# Film thickness for the 200 K run

Hi Tomasz,

You asked whether the film can go from 0.22 µm to 1 µm before we cool it to 200 K. My answer is no: make it 0.5 µm. The calculation is for a model film deposited at 700 K that shrinks more on cooling than its substrate, so it ends up in tension. It compares the energy a crack would release with the energy it costs (the toughness).

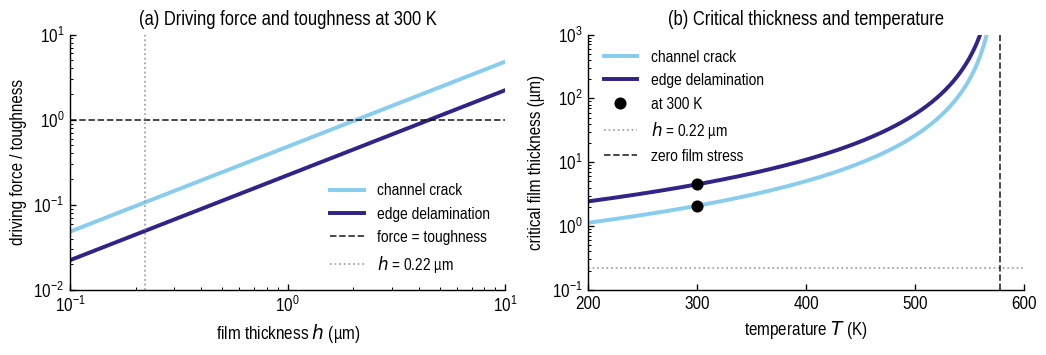

Start in panel (a) with the dotted line, our present thickness. It meets the light blue line at about 0.1, so at 300 K a crack running through the film gets only a tenth of the energy it needs. The released energy is proportional to the thickness $h$, so thickness uses up that margin directly. Find where light blue crosses the dashed line: that is the ceiling at 300 K, and 1 µm sits comfortably below it.

Now the cooling. The film stress is zero at 579 K, not at 700 K, because the film was deposited with a built-in compression that the first part of the cooling has to cancel. Below 579 K the tension grows in proportion to the distance from that temperature, and the released energy goes as its square. The ceiling therefore changes between 300 K and 200 K by a factor

$$\left(\frac{579-300}{579-200}\right)^2 \approx 0.54$$

Multiply your reading from panel (a) by this and check it against the left end of the light blue curve in panel (b). A 1 µm film would be left with only about a tenth to spare. That is too thin a margin, because the correction for the different stiffnesses of film and substrate is a rough interpolation that itself moves the ceiling by about 9%. The model also keeps the toughness the same at all temperatures. At 0.5 µm, the driving force at 200 K is still less than half the toughness.

For scale, here is what matters and what doesn't:

- **Thickness:** large. Going from 0.22 to 1 µm raises the driving force about 4.5 times.
- **Cooling from 300 to 200 K:** moderate, a little under a factor of 2. The same 100 K step matters much more nearer the zero-stress line: between 400 and 500 K the ceiling changes about fivefold.
- **Peeling from the edge:** you can leave it out when setting the limit. The dark blue curve in panel (b) stays above the light blue one by the same factor throughout, since both failures draw on the same stored energy. Cooling can't swap their order.

If you stay at 0.22 µm, none of this needs attention anywhere from 200 K up to the zero-stress line.

Best,
Leilani

The calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
